\section*{Peak-field reduction by lightly doped and graded drains}

\subsection*{Statement}

Let $y$ run from source to drain in an n-channel MOSFET. The channel meets a lightly doped n$^-$ region at $y=0$, and the n$^-$ region meets the n$^+$ drain at $y=L_n$. The gate covers both the channel and the n$^-$ region. The potential is $V(y)$, the drain voltage is $V_D$, and the saturation voltage is $V_{Dsat}<V_D$. The field is counted as $E=dV/dy$, positive when it drives electrons towards the drain. Write
\begin{equation}
u=V-V_{Dsat},\qquad U=V_D-V_{Dsat},\qquad x=e^{-L_n/l},
\label{eq:defs}
\end{equation}
where $l$ is the decay length of the channel potential. With donor density $N_d(y)$ and silicon permittivity $\varepsilon$, the potential in the n$^-$ region obeys
\begin{equation}
\frac{d^2V}{dy^2}=\frac{V-V_{Dsat}}{l^2}-\frac{qN_d(y)}{\varepsilon},
\label{eq:ode}
\end{equation}
and the same equation with $N_d=0$ holds in the channel, $y<0$.

\textbf{Graded drain.} The field has one constant value $E_m$ throughout the n$^-$ region if and only if
\begin{equation}
N_d(y)=\frac{\varepsilon E_m\,(l+y)}{q\,l^2},\qquad
E_m=\frac{V_D-V_{Dsat}}{l+L_n}.
\label{eq:result}
\end{equation}
An abrupt drain, with the n$^+$ edge at $y=0$, has the peak field $U/l$. The graded drain therefore reduces the peak by the factor
\begin{equation}
\frac{E_m}{U/l}=\frac{l}{l+L_n}.
\label{eq:factor}
\end{equation}
No other donor profile of the same length gives a lower peak.

\textbf{Uniform drain.} For constant $N_d=N_u$ the peak lies at one end of the n$^-$ region. The two end fields are equal at
\begin{equation}
N_u=N_b=\frac{2\varepsilon U}{q\,l^2(3-x)},\qquad
E_b=\frac{U}{l}\,\frac{1+x}{3-x}.
\label{eq:balance}
\end{equation}
Lighter doping puts the peak at the n$^+$ edge. Heavier doping puts it at the channel junction, for densities up to
\begin{equation}
N_c=\frac{\varepsilon U}{q\,l^2(1-x)},
\label{eq:limit}
\end{equation}
at which the field at the n$^+$ edge has fallen to zero. The field $E_b$ is the lowest peak in this range, and it exceeds one third of $U/l$ because $3(1+x)>3-x$.

\subsection*{Numerical case}

Take a drain-extended silicon transistor at $V_D=$ 12 V with $L_n=$ 500 nm. The model parameters $V_{Dsat}=$ 3 V and $l=$ 150 nm are assumed. The relative permittivity of silicon is 11.7 (300 K, compiled value, Ioffe Institute).

The abrupt drain has a peak field of 6.00 × 10⁵ V/cm. The graded drain has 1.38 × 10⁵ V/cm, a reduction factor of 0.231. Its donor density rises from 5.97 × 10¹⁶ cm$^{-3}$ at the channel junction to 2.59 × 10¹⁷ cm$^{-3}$ at the n$^+$ edge. Of the voltage $U$, the part $lE_m=$ 2.08 V drops in the channel and $L_nE_m=$ 6.92 V in the n$^-$ region.

The table compares this drain with three uniform ones. The lightest and the heaviest uniform densities are assumed; the middle one is $N_b$.

\begin{center}
\begin{tabular}{lll}
Donor density (cm$^{-3}$) & $E(0)$ (V/cm) & $E(L_n)$ (V/cm)\\
\hline
graded, equation (\ref{eq:result}) & 1.38 × 10⁵ & 1.38 × 10⁵\\
uniform, 10¹⁷ & 1.29 × 10⁵ & 3.76 × 10⁵\\
uniform, 1.74 × 10¹⁷ & 2.10 × 10⁵ & 2.10 × 10⁵\\
uniform, 2.5 × 10¹⁷ & 2.91 × 10⁵ & 4.07 × 10⁴
\end{tabular}
\end{center}

Equation (\ref{eq:result}) also fixes the length needed for a chosen peak field $E_a<U/l$, namely $L_n=U/E_a-l$. For an assumed limit of 10⁵ V/cm the model needs 750 nm.

\subsection*{Origin of the model equation}

Consider a slice of silicon of width $dy$ and depth $d$ below the gate oxide. Three premises are made. The lateral field is uniform over the depth $d$, no flux crosses the lower face, and the combined density $n_-$ of electrons and ionised acceptors is the same at every $y$. The donors are fully ionised. Let $C_{ox}$ be the oxide capacitance per area and $V_G$ the gate potential corrected for the flat-band voltage. Gauss's law, divided by $dy$, reads
\begin{equation}
-\varepsilon d\,\frac{d^2V}{dy^2}+C_{ox}(V-V_G)=qd\,(N_d-n_-).
\label{eq:gauss}
\end{equation}
The voltage $V_{Dsat}$ is the potential at which the gate alone balances the charge of the channel:
\begin{equation}
C_{ox}(V_{Dsat}-V_G)=-qd\,n_-.
\label{eq:vdsat}
\end{equation}
Subtracting (\ref{eq:vdsat}) from (\ref{eq:gauss}) and dividing by $-\varepsilon d$ gives (\ref{eq:ode}) with
\begin{equation}
l^2=\frac{\varepsilon d}{C_{ox}}.
\label{eq:l}
\end{equation}
With the abbreviation $K(y)=qN_d(y)/\varepsilon$ the problem to be solved is
\begin{equation}
u''=\frac{u}{l^2}-K(y),\qquad u(L_n)=U,\qquad u\to0\ \text{as}\ y\to-\infty,
\label{eq:problem}
\end{equation}
where $K=0$ for $y<0$. The profile $K$ is piecewise continuous, so $u$ and $u'$ are continuous at $y=0$. The condition at $-\infty$ means that the channel is treated as long compared with $l$ and that the field at the onset of saturation is set to zero.

\subsection*{First derivation: integration and matching}

\textbf{Channel.} For $y<0$ the general solution of (\ref{eq:problem}) is a sum of $e^{y/l}$ and $e^{-y/l}$. The second term grows without bound towards the source, so
\begin{equation}
u(y)=u(0)\,e^{y/l},\qquad E(y)=\frac{u(y)}{l}\qquad(y\le0).
\label{eq:channel}
\end{equation}
At the junction this gives the matching condition
\begin{equation}
u(0)=l\,E(0).
\label{eq:match}
\end{equation}
For an abrupt drain $u(0)=U$, and the peak field is $U/l$.

\textbf{Flat field.} Let $E=E_m$ for $0\le y\le L_n$. Integration from the junction with (\ref{eq:match}) gives
\begin{equation}
u(y)=lE_m+E_m y=E_m(l+y).
\label{eq:linear}
\end{equation}
The condition $u(L_n)=U$ then yields $E_m=U/(l+L_n)$. Since $u''=0$, equation (\ref{eq:problem}) demands $K=u/l^2$, that is
\begin{equation}
\frac{qN_d(y)}{\varepsilon}=\frac{E_m(l+y)}{l^2},
\label{eq:Kflat}
\end{equation}
which is the profile in (\ref{eq:result}).

Conversely, let this profile be given. The potential (\ref{eq:linear}), continued into the channel by (\ref{eq:channel}), satisfies every condition in (\ref{eq:problem}). It is the one solution: the difference $w$ of two solutions obeys $w''=w/l^2$ and vanishes at $-\infty$, so $w=Ce^{y/l}$, and $w(L_n)=0$ forces $C=0$. The profile therefore produces the flat field.

\textbf{Uniform doping.} For constant $K$ the solution that starts with $u(0)=lE(0)$ and $u'(0)=E(0)$ is
\begin{equation}
u(y)=Kl^2+lE(0)\,e^{y/l}-Kl^2\cosh\frac{y}{l}.
\label{eq:uuni}
\end{equation}
Setting $u(L_n)=U$ determines $E(0)$, and differentiation at $y=L_n$ gives the other end field:
\begin{align}
E(0)&=\frac{U}{l}\,x+\frac{Kl}{2}(1-x)^2,\label{eq:E0}\\
E(L_n)&=\frac{U}{l}-Kl(1-x).\label{eq:EL}
\end{align}
The second is non-negative for $N_u\le N_c$, which is the range considered.

Differentiating (\ref{eq:problem}) once gives $E''=E/l^2$ inside the region. At an interior maximum with $E>0$ one would need $E''\le0$, whereas $E/l^2>0$. At an interior minimum with $E<0$ one would need $E''\ge0$, whereas $E/l^2<0$. The field is thus non-negative between its two non-negative end values, and its maximum is at an end. In the channel, (\ref{eq:channel}) shows that the field is largest at the junction.

As $K$ grows, (\ref{eq:E0}) rises and (\ref{eq:EL}) falls. Equating them and dividing by $1-x$ gives
\begin{equation}
\frac{Kl}{2}(1-x)+Kl=\frac{U}{l}
\quad\Longrightarrow\quad
K=\frac{2U}{l^2(3-x)},
\label{eq:Kb}
\end{equation}
which is $N_b$. Inserting it in (\ref{eq:EL}) gives $E_b$. Below $N_b$ the larger field is $E(L_n)$, above it $E(0)$. Because one end field rises and the other falls, the larger of the two is smallest where they cross.

\subsection*{Second derivation: superposition of charge sheets}

\textbf{Response to one sheet.} Equation (\ref{eq:problem}) is linear. Its solution is the sum of the response to the edge potential $U$ without donors and the responses to thin donor sheets with the edge held at $u=0$. The first part is $Ue^{-(L_n-y)/l}$. A sheet of unit strength at $y'$, meaning $K(y)=\delta(y-y')$ with $\delta(y-y')$ the Dirac delta function, produces
\begin{equation}
G(y,y')=\frac{l}{2}\left[e^{-|y-y'|/l}-e^{-(2L_n-y-y')/l}\right].
\label{eq:green}
\end{equation}
This function obeys $G''=G/l^2$ away from the sheet, its slope changes by $-1$ across the sheet, it vanishes at $y=L_n$, and it decays towards the source. The second term is the potential of an image sheet of opposite sign at $2L_n-y'$. Hence
\begin{equation}
u(y)=U e^{-(L_n-y)/l}+\int_0^{L_n}G(y,y')\,K(y')\,dy'.
\label{eq:super}
\end{equation}

\textbf{Field at a plane.} At the edge $y=L_n$ the slope of (\ref{eq:green}) is $-e^{-(L_n-y')/l}$, so
\begin{equation}
E(L_n)=\frac{U}{l}-\int_0^{L_n}K(y')\,e^{-(L_n-y')/l}\,dy'.
\label{eq:edge}
\end{equation}
Now cut the n$^-$ region at any plane $y$. The part on the source side solves the same problem with edge position $y$ and edge potential $u(y)$. Equation (\ref{eq:edge}) therefore holds with these replacements:
\begin{equation}
E(y)=\frac{u(y)}{l}-\int_0^{y}K(y')\,e^{-(y-y')/l}\,dy'.
\label{eq:volterra}
\end{equation}

\textbf{Flat field.} A constant field $E_m$ means $u(y)=U-E_m(L_n-y)$. At $y=0$ the integral in (\ref{eq:volterra}) is empty, and
\begin{equation}
E_m=\frac{U-E_mL_n}{l}
\quad\Longrightarrow\quad
E_m=\frac{U}{l+L_n}.
\label{eq:Em2}
\end{equation}
The field is thus found before the profile. With (\ref{eq:Em2}), $u(y)=E_m(l+y)$, and (\ref{eq:volterra}) becomes an integral equation for the doping:
\begin{equation}
\int_0^{y}K(y')\,e^{-(y-y')/l}\,dy'=\frac{E_m y}{l}.
\label{eq:conv}
\end{equation}
The left side at $y$ involves $K$ at smaller positions, so the equation can be continued to all $y>0$ without altering $K$ in the n$^-$ region. A Laplace transform with variable $p$ turns the convolution into a product:
\begin{equation}
\frac{\hat K(p)}{p+1/l}=\frac{E_m}{l\,p^2}
\quad\Longrightarrow\quad
\hat K(p)=\frac{E_m}{l\,p}+\frac{E_m}{l^2p^2}.
\label{eq:laplace}
\end{equation}
The inverse transform is $K(y)=E_m/l+E_my/l^2$, which is again the profile in (\ref{eq:result}).

Conversely, with this $K$ equation (\ref{eq:volterra}) reads $u'=u/l-E_my/l$. Its solutions are $u=E_m(l+y)+Ce^{y/l}$, and $u(L_n)=U$ gives $C=0$. The field is flat.

\textbf{Uniform doping.} For constant $K$, differentiating (\ref{eq:super}) and integrating over the sheets gives
\begin{equation}
E(y)=\frac{U}{l}e^{-(L_n-y)/l}
+\frac{Kl}{2}\left[e^{-y/l}+e^{-(2L_n-y)/l}-2e^{-(L_n-y)/l}\right].
\label{eq:Eall}
\end{equation}
This has the form $Ae^{-y/l}+Be^{y/l}$ with $A=Kl/2>0$. If $B\le0$, the field falls steadily and its maximum is at $y=0$. If $B>0$, the field is positive and convex and its maximum is at an end. Setting $y=0$ and $y=L_n$ in (\ref{eq:Eall}) gives the end fields
\begin{equation}
E(0)=\frac{Ux}{l}+\frac{Kl(1-x)^2}{2},\qquad
E(L_n)=\frac{U}{l}-Kl(1-x).
\label{eq:ends2}
\end{equation}
Their difference is
\begin{equation}
E(L_n)-E(0)=(1-x)\left[\frac{U}{l}-\frac{Kl}{2}(3-x)\right].
\label{eq:diff}
\end{equation}
It is positive for $N_u<N_b$ and negative for $N_u>N_b$, which places the peak as stated.

\subsection*{Two consequences}

\textbf{Lower bound on the peak.} For any donor profile, let $E_{max}$ be the largest field. Both derivations give $u(0)=lE(0)$, the second through (\ref{eq:volterra}) at $y=0$. The total voltage then satisfies
\begin{equation}
U=lE(0)+\int_0^{L_n}E\,dy\le(l+L_n)\,E_{max}.
\label{eq:bound}
\end{equation}
Hence $E_{max}\ge U/(l+L_n)$. Equality requires $E=E_{max}$ at every point of the n$^-$ region, which is the flat field and so the profile (\ref{eq:result}). A uniform drain has a field that varies with $y$, and its peak is higher.

The graded drain is compared with the three uniform drains of the numerical case by the field across the n$^-$ region, at $V_D=$ 12 V, $V_{Dsat}=$ 3 V, $L_n=$ 500 nm and $l=$ 150 nm. The graded field is flat and stays below the peak of every uniform drain. The uniform field peaks at the n$^+$ edge for the density of 10¹⁷ cm$^{-3}$ and at the channel junction for 2.5 × 10¹⁷ cm$^{-3}$, while at $N_b$ the two ends are equal and the field sags between them.

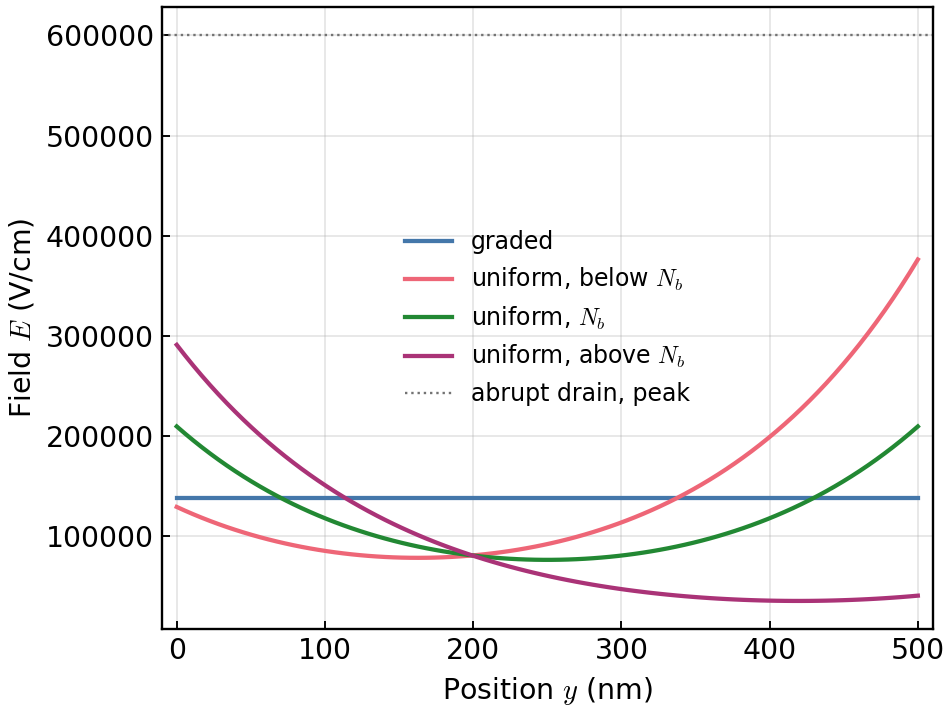

\textbf{Error in the total doping.} Let the graded profile be multiplied by $1+\eta$. In (\ref{eq:super}) the donor part of the field is then multiplied by $1+\eta$ while the edge part stays. At $\eta=0$ the two parts add to $E_m$, so
\begin{equation}
E(y)=E_m\left[1+\eta\left(1-\frac{l+L_n}{l}\,e^{-(L_n-y)/l}\right)\right].
\label{eq:error}
\end{equation}
For $0<\eta\le l/L_n$ the field falls with $y$ and stays non-negative, and the peak is at the channel junction. For $-1\le\eta<0$ the field rises with $y$, and the peak is at the n$^+$ edge. In the numerical case, with an assumed error of magnitude 0.1, excess doping raises the peak by 8.45 percent and deficient doping raises it by 33.3 percent.

\subsection*{What each route assumes}

Both routes rest on the premises of (\ref{eq:gauss}) to (\ref{eq:problem}): a lateral field uniform over the depth $d$, no flux through the lower face, ionised donors, a density $n_-$ independent of $y$, a gate over the whole n$^-$ region, and a potential that decays to $V_{Dsat}$ towards the source.

The first route assumes continuity of $u$ and $u'$ at the junction and solves each region separately. Its flat-field part uses the decay length of the channel to find $E_m$ and that of the n$^-$ region to find $N_d$. If these lengths differ, say $l_c$ and $l_n$, while $V_{Dsat}$ in (\ref{eq:ode}) is taken to be the same in both regions, the same steps give
\begin{equation}
E_m=\frac{U}{l_c+L_n},\qquad N_d(y)=\frac{\varepsilon E_m(l_c+y)}{q\,l_n^2}.
\label{eq:twol}
\end{equation}

The second route assumes linearity, since it adds the responses of separate sheets. It also assumes one decay length on both sides of the junction, since (\ref{eq:green}) uses the same $l$ for $y<0$ and $y>0$. In return it needs no separate matching step, and (\ref{eq:edge}) gives the field at the n$^+$ edge for any donor profile by a single integral.